# Prange's compensation without the projection onto one Landau level

A point (single-site) defect binds one state out of a Landau level, and this state carries no current. The phase shift of the remaining extended states falls by $\pi$ across the level. That raises their total current by the current of the lost state, so the filled level still gives $e^2/h$.

The comments below are attached to the phrases of this statement. They follow one assumption, that the defect acts within the one level and does not mix it with the others, and they drop it for a site defect on a square lattice.

## At "a Landau level": model and premises

Spinless, non-interacting electrons of charge $-e$ hop with amplitude $-t$, $t>0$, between nearest neighbours of a square lattice. The lattice constant is the unit of length. Each plaquette holds the fraction $1/q$ of a flux quantum $h/e$, with $q$ = 20. The lattice is rolled into a cylinder, so that column $m$ is a ring of $L$ sites. In the Landau gauge a state of wave number $k$ along the rings obeys Harper's equation,

$$-t(\psi_{m+1}+\psi_{m-1})-2t\cos\left(k-\frac{2\pi m}{q}\right)\psi_m=E\psi_m .$$

With $\psi_{m+q}=e^{iq\kappa}\psi_m$ this is the eigenvalue problem of a $q\times q$ matrix $H(\kappa,k)$. For even $q$, Chambers' relation reads

$$\det[E-H(\kappa,k)]=C(E)-2t^q(\cos q\kappa+\cos qk), \tag{1}$$

where the polynomial $C$ is independent of $\kappa$ and $k$. Its roots $E_0<E_1<\dots<E_{q-1}$, one for each band, are the eigenvalues of $H(0,\pi/q)$. We write $\Omega_n=E_n-E_0$ and measure energies as $\varepsilon=E-E_0$.

The lowest band is the Landau level of the statement. The cosine term in (1) spans $8t^q$, so to first order in that term the band has the width $W=8t^q/\prod_{n\ge1}\Omega_n$. This gives $W/t$ = 1.0 × 10⁻⁹, against a distance to the next band of $\Omega_1/t$ = 0.580.

Three premises are kept throughout.

1. **Flat band.** The cosine term in (1) is dropped at the energies considered, which lie below $E_1$. A state of the lowest band is a plane wave along the ring times a real, even profile $u(m-X)$, centred on $X=qk/2\pi$, with $\int u^2\,dX=1$. Here $k$ runs over all real values, so that each well of Harper's equation has its state.
2. **Weak field.** An electric field along the axis adds the potential energy $Fm$, with $F>0$. It is kept within the lowest band, where it gives the state at $X$ the energy $\varepsilon=FX$, and its other matrix elements are dropped. The profile is taken to be positive for $|X|<q/2$ and to fall smoothly to zero there. The states that touch column $0$ then fill the *window* $|\varepsilon|<\eta=Fq/2$. The field is so weak that every level bound by the defect at $F=0$ has $|\varepsilon|>\eta$.
3. **Long ring.** $L$ is so large that sums of smooth functions over the allowed $k$ can be replaced by integrals.

A flux $\Phi$ along the axis, written as $\theta=2\pi e\Phi/h$, makes the allowed wave numbers $k=(2\pi j+\theta)/L$ with integer $j$. The clean band becomes a ladder,

$$\varepsilon_j=d\left(j+\frac{\theta}{2\pi}\right),\qquad d=\frac{Fq}{L}.$$

By the Hellmann–Feynman theorem a level carries the current $I=(e/\hbar)\,\partial\varepsilon/\partial\theta$ around the cylinder, the positive direction being that of the current in the clean band. Each clean state carries $I_0=ed/h$.

## At "a point (single-site) defect": where the assumption enters

The defect adds $V|0\rangle\langle0|$ to the clean Hamiltonian $H_0$, where $|0\rangle$ is one site of column $0$. An eigenstate with amplitude $\psi(0)\neq0$ on that site satisfies

$$|\psi\rangle=V\psi(0)\,(E-H_0)^{-1}|0\rangle . \tag{2}$$

Taking the component on $|0\rangle$ gives $1/V=G(\varepsilon)$, with $G=\langle0|(E-H_0)^{-1}|0\rangle$.

At $F=0$ magnetic translations make all sites equivalent, so $G$ is the trace of the resolvent per site. By (1) and premise 1 this is $C'(E)/[qC(E)]$, or

$$G(\varepsilon)=\frac{w}{\varepsilon}-K(\varepsilon),\qquad K(\varepsilon)=w\sum_{n=1}^{q-1}\frac{1}{\Omega_n-\varepsilon},\qquad w=\frac1q . \tag{3}$$

Each band has the weight $w$ on the defect site. In the field, the weight of the lowest band is spread over the ladder, the state $j$ having the share $u(X_j)^2/L=d\,\rho(\varepsilon_j)$. Here

$$\rho(\varepsilon)=\frac{u(\varepsilon/F)^2}{qF},\qquad \int\rho\,d\varepsilon=w,$$

is the local density of states of that band. The levels that feel the defect therefore solve

$$\frac1V+K(\varepsilon)=d\sum_j\frac{\rho(\varepsilon_j)}{\varepsilon-\varepsilon_j}. \tag{4}$$

The assumption under study replaces $|0\rangle$ in the defect by $P|0\rangle$, where $P$ projects onto the lowest band. Repeating the steps with $P|0\rangle$ gives (4) without $K$. **The projection is the statement $K=0$**, and it enters at this one place. To drop it is to replace $1/V$ by $1/V+K(\varepsilon)$ in all that follows.

Near the lowest band $K(\varepsilon)=r+S\varepsilon+\dots$, with the positive coefficients

$$r=w\sum_{n=1}^{q-1}\frac1{\Omega_n},\qquad S=w\sum_{n=1}^{q-1}\frac1{\Omega_n^2}. \tag{5}$$

## At "binds one state": the first correction to its energy

At $F=0$ the condition $1/V=G$ can be written as $b(\varepsilon)=0$, where

$$b(\varepsilon)=1-\frac{\varepsilon}{w}\left[\frac1V+K(\varepsilon)\right]. \tag{6}$$

The function $G$ falls monotonically from $0$ to $-\infty$ on $\varepsilon<0$, and from $+\infty$ to $-\infty$ on $0<\varepsilon<\Omega_1$. There is thus one root between $0$ and $\Omega_1$ for either sign of $V$, and one more below $0$ if $V<0$. Let $\Delta$ be the root that tends to zero with $V$. It lies in the first gap for a repulsive defect and below the band for an attractive one.

With the projection, $\Delta=wV$. Without it, $\Delta=wV/[1+VK(\Delta)]$, and iteration in powers of $V$ gives

$$\Delta=wV\left[1-rV+(r^2-wS)V^2+O(V^3)\right]. \tag{7}$$

The first correction is $-wrV^2$. It lowers the level for both signs of $V$, and its relative size is $|rV|$.

This parameter is larger than the ratio $w|V|/\Omega_1$ of the projected binding energy to the gap, which is the first term of the sum for $r|V|$. For equally spaced bands, $\Omega_n=n\Omega_1$, the sum would be harmonic and would grow logarithmically with the number of bands. On the lattice it ends at $n=q-1$, and every band has to be included.

The mixing also moves part of the bound state out of the lowest band. By (2) its squared norm is proportional to $w/\Delta^2$ in that band and to $K'(\Delta)$ in the others. Its weight in the lowest band is therefore

$$Z=\frac{1}{1+\Delta^2K'(\Delta)/w},\qquad 1-Z=wSV^2+O(V^3). \tag{8}$$

The bound state now holds less than one state's worth of the lowest band. Whether the extended states still make up a whole $I_0$ has to be decided from their phase shift.

## At "the phase shift": its definition on the ladder

In the sum in (4), write $\rho(\varepsilon_j)=[\rho(\varepsilon_j)-\rho(\varepsilon)]+\rho(\varepsilon)$ and sum symmetrically in $j$. The bracket cancels the pole, so by premise 3 its sum becomes an integral. The remainder is the partial-fraction series of the cotangent. Equation (4) turns into

$$D(\varepsilon)=\pi\rho(\varepsilon)\cot\left(\frac{\pi\varepsilon}{d}-\frac\theta2\right), \tag{9}$$

with

$$D(\varepsilon)=\frac1V+K(\varepsilon)-\Lambda(\varepsilon),\qquad \Lambda(\varepsilon)=\mathrm{P}\!\!\int\frac{\rho(x)\,dx}{\varepsilon-x},$$

the last integral being a principal value. Define the phase shift in the window by

$$\delta(\varepsilon)=-\frac\pi2+\arctan\frac{D(\varepsilon)}{\pi\rho(\varepsilon)}. \tag{10}$$

It is continuous, lies between $-\pi$ and $0$, and obeys $\cot\delta=-D/(\pi\rho)$. Equation (9) then says that

$$N(\varepsilon)\equiv\frac\varepsilon d+\frac{\delta(\varepsilon)}{\pi}=\nu+\frac{\theta}{2\pi},\qquad \nu\ \text{an integer}. \tag{11}$$

For small $d$ the function $N$ increases, and it counts the levels. The defect changes their number per unit energy by $\delta'/\pi$.

## At "falls by π": the count with the other bands present

At the ends of the window $\rho$ vanishes. By (10), $\delta$ there is $0$ if $D>0$ and $-\pi$ if $D<0$, so the count needs two signs and nothing more.

Since $\rho$ is even,

$$\Lambda(\eta)=-\Lambda(-\eta)=\int\frac{\eta\,\rho(x)\,dx}{\eta^2-x^2}\ge\frac w\eta .$$

Comparison with (6) gives

$$D(\eta)\le-\frac w\eta\,b(\eta),\qquad D(-\eta)\ge\frac w\eta\,b(-\eta).$$

Now $b(0)=1$, and by premise 2 $b$ has no zero for $|\varepsilon|\le\eta$. It has no pole there either, because one of its zeros lies between $0$ and its first pole $\Omega_1$. Hence $b(\pm\eta)>0$, so that $D(-\eta)>0$ and $D(\eta)<0$, and

$$\delta(\eta)-\delta(-\eta)=-\pi . \tag{12}$$

This is the Levinson-type count: the window has lost one level. The function $K$ changes the course of $\delta$ inside the window but leaves its end values alone, and $Z$ does not appear.

At $F=0$ the same integer follows from a linear condition. Any combination of lowest-band states that vanishes on the defect site is an eigenstate at $E_0$ for every $V$, with or without the projection. Vanishing on one site is one condition, and it removes one state.

## At "carries no current"

Outside the window $\rho=0$. The cotangent term is absent from (9), and a level that feels the defect solves $D(\varepsilon)=0$.

Below $\Omega_1$ and outside the window, $D$ increases with $\varepsilon$. For $V>0$ it runs from $D(\eta)<0$ to $+\infty$ at $\Omega_1$. For $V<0$ it runs from $1/V$ at $-\infty$ to $D(-\eta)>0$. In each case it has one zero on that stretch, which tends to $\Delta$ as $F\to0$.

By premise 3 neither $K$ nor $\Lambda$ depends on $\theta$. This level therefore does not move with the flux, and its current is zero. The ladder states outside the window have no amplitude on the defect and keep their current $I_0$.

## At "raises their total current"

Differentiating (11) with respect to $\theta$ gives the current of an extended level in the window,

$$I(\varepsilon)=\frac{I_0}{1+d\,\delta'(\varepsilon)/\pi}. \tag{13}$$

Where the phase shift falls, the levels are sparser and each carries more than $I_0$.

As $\theta$ advances by $2\pi$, each level sweeps the interval up to the next one. The average over $\theta$ of a sum over levels is thus an integral over $dN=(1/d+\delta'/\pi)\,d\varepsilon$. By (13), the surplus of current in an energy interval is

$$(I-I_0)\,dN=-\frac{I_0}{\pi}\,\delta'(\varepsilon)\,d\varepsilon . \tag{14}$$

By (12) its integral over the window is $I_0$, the current of the lost state. The correction to the total surplus from band mixing is zero.

## At "the extended states": the first correction to the currents

The mixing does change which levels carry the surplus. A level of energy $\varepsilon$ belongs to the column $X=\varepsilon/F$. With the distribution (14) as weight, the mean energy and mean column of the surplus are

$$\bar\varepsilon=-\frac1\pi\int_{-\eta}^{\eta}\varepsilon\,\delta'(\varepsilon)\,d\varepsilon,\qquad \bar X=\frac{\bar\varepsilon}{F}.$$

To evaluate them, introduce the function of complex energy

$$f(z)=\frac1V+K(z)-\int\frac{\rho(x)\,dx}{z-x}.$$

Its imaginary part has the sign of $\operatorname{Im}z$, so it has no zeros off the real axis. On the window, $f(\varepsilon\pm i0)=D\pm i\pi\rho=|f|e^{\mp i\delta}$. Take a counterclockwise circle that encloses the window but no bound level and no pole of $K$. Shrinking it onto the window gives

$$\bar\varepsilon=-\frac{1}{2\pi i}\oint z\,\frac{d\ln f}{dz}\,dz . \tag{15}$$

Let $s^2=\int X^2u^2\,dX$ be the mean square width of the profile. On the circle, held fixed as $F\to0$, the integral in $f$ equals $w/z+wF^2s^2/z^3+O(F^4)$, the odd moments of $\rho$ being zero. With (6),

$$\ln f=\ln\left(-\frac wz\right)+\ln b(z)+\frac{F^2s^2}{z^2\,b(z)}+O(F^4).$$

The first two terms contribute nothing to (15), because $z$ times their derivatives is analytic inside the circle. After an integration by parts, the third contributes $F^2s^2$ times the residue of $1/(z^2b)$ at $z=0$. That residue is $-b'(0)=(1/V+r)/w$. Therefore

$$\bar X=qFs^2\left(\frac1V+r\right)+O(F^3). \tag{16}$$

The projection gives $\bar X=qFs^2/V$. Dropping it moves the surplus towards higher potential energy by

$$\bar X_{\text{mix}}=q\,r\,F s^2 , \tag{17}$$

whatever the sign and strength of the defect. No expansion in $V$ was made. With the field kept within the lowest band (premise 2), the factor $1+rV$ is therefore, at first order in $F$, the whole effect of the defect's band mixing on $\bar X$. The parameter that corrects the binding energy in (7) also corrects the mean column of the surplus.

## At "site defect": the sizes at flux 1/20

The eigenvalues of $H(0,\pi/q)$, inserted in (5), give

- $E_0/t$ = −3.698,
- $rt$ = 0.368,
- $St^2$ = 0.269.

The mean square width of the lowest eigenvector of $H(0,k)$ is $s^2$ = 1.59, the same to these figures for a state centred on a column and for one centred between two columns.

The next band supplies 23% of $r$. An estimate from the ratio of binding energy to gap would thus fall short of the first correction by a factor of 4.3. The relative correction $|rV|$ stays below one tenth for $|V|/t$ < 0.27.

The defect strengths in the table and the field $F/t$ = 0.0005 are assumed parameters of the model. The window has the half-width $\eta/t$ = 0.0050, which is smaller than the distance of every bound level from $E_0$, as premise 2 requires. Energies are in units of $t$ and $\bar X$ is in lattice constants.

| $V$ | $\Delta$, projected | $\Delta$, with first correction | $\Delta$, root of (6) | $1-Z$ | $\bar X$, projected | $\bar X$ from (16) |
|---|---|---|---|---|---|---|
| −1 | −0.0500 | −0.0684 | −0.0768 | 0.026 | −0.0159 | −0.0101 |
| −0.5 | −0.0250 | −0.0296 | −0.0305 | 0.0046 | −0.0319 | −0.0260 |
| 0.5 | 0.0250 | 0.0204 | 0.0211 | 0.0025 | 0.0319 | 0.0377 |
| 1 | 0.0500 | 0.0316 | 0.0363 | 0.0077 | 0.0159 | 0.0218 |

In each row the first correction brings $\Delta$ closer to the root of (6). For $V/t$ = 0.5 the projected binding energy is 4.3% of the gap, yet $rV$ is 18.4%. The root lies 15.7% below the projected value, while the weight that leaves the lowest band is 0.25%. The displacement (17) is 0.00586 lattice constants in all four rows.

The energy and the count can also be read from the full lattice Hamiltonian. Take a torus of $10\times10$ sites, which holds five flux quanta, with the phase $\pi/2$ on each of the two straight loops through the defect. For $V/t$ = 0.5 and $F=0$, diagonalisation leaves four levels at $E_0$ and puts the fifth at $\varepsilon/t$ = 0.02106. The root of (6) is 0.02106.

For a vacancy, $V\to+\infty$, the projected level $wV$ leaves the spectrum. Equation (6) with $1/V=0$ instead keeps it in the first gap, at $\Delta/t$ = 0.123, or 0.21 of the way to the next band, with $Z$ = 0.898. Premise 2 still holds at the assumed field. The projected $\bar X$ is now zero, and the whole displacement of the surplus is the mixing term (17).

The projected level $wV$ and the corrected level $wV(1-rV)$ are compared with the root of (6) as functions of $V$, at $q$ = 20 and $F=0$. The root lies below the projected line for both signs of $V$, and for a repulsive defect it bends over and rises slowly towards the level of the vacancy. The first correction captures the onset of this bending, but it passes through a maximum at $V/t$ = 1.4 and then falls while the root keeps rising.

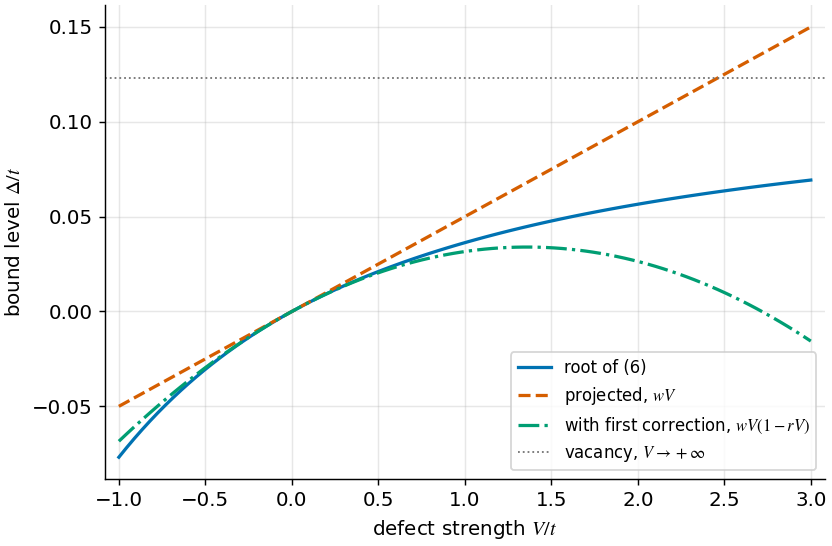

## At "still gives e²/h"

Fill the lowest band in a strip $X_1<X<X_2$ that contains the states of the window, and leave the higher bands empty. The Hall voltage $U$ across the strip is given by $eU=F(X_2-X_1)$. The clean strip holds $M=L(X_2-X_1)/q$ states.

With the defect, $M-1$ of them remain extended, by (12). Their surplus is $I_0$, by (14). The bound state adds no current, whether it is occupied or empty. The total current, averaged over $\theta$, is

$$I_{\text{tot}}=(M-1)I_0+I_0=\frac eh\,F(X_2-X_1)=\frac{e^2}{h}\,U .$$

Under premises 1 to 3 this holds with the other bands included, for either sign of the defect and for the vacancy. Dropping the projection changes the binding energy by the relative amount $-rV$ at first order and the mean column of the surplus by the relative amount $+rV$, and it leaves the Hall conductance at $e^2/h$.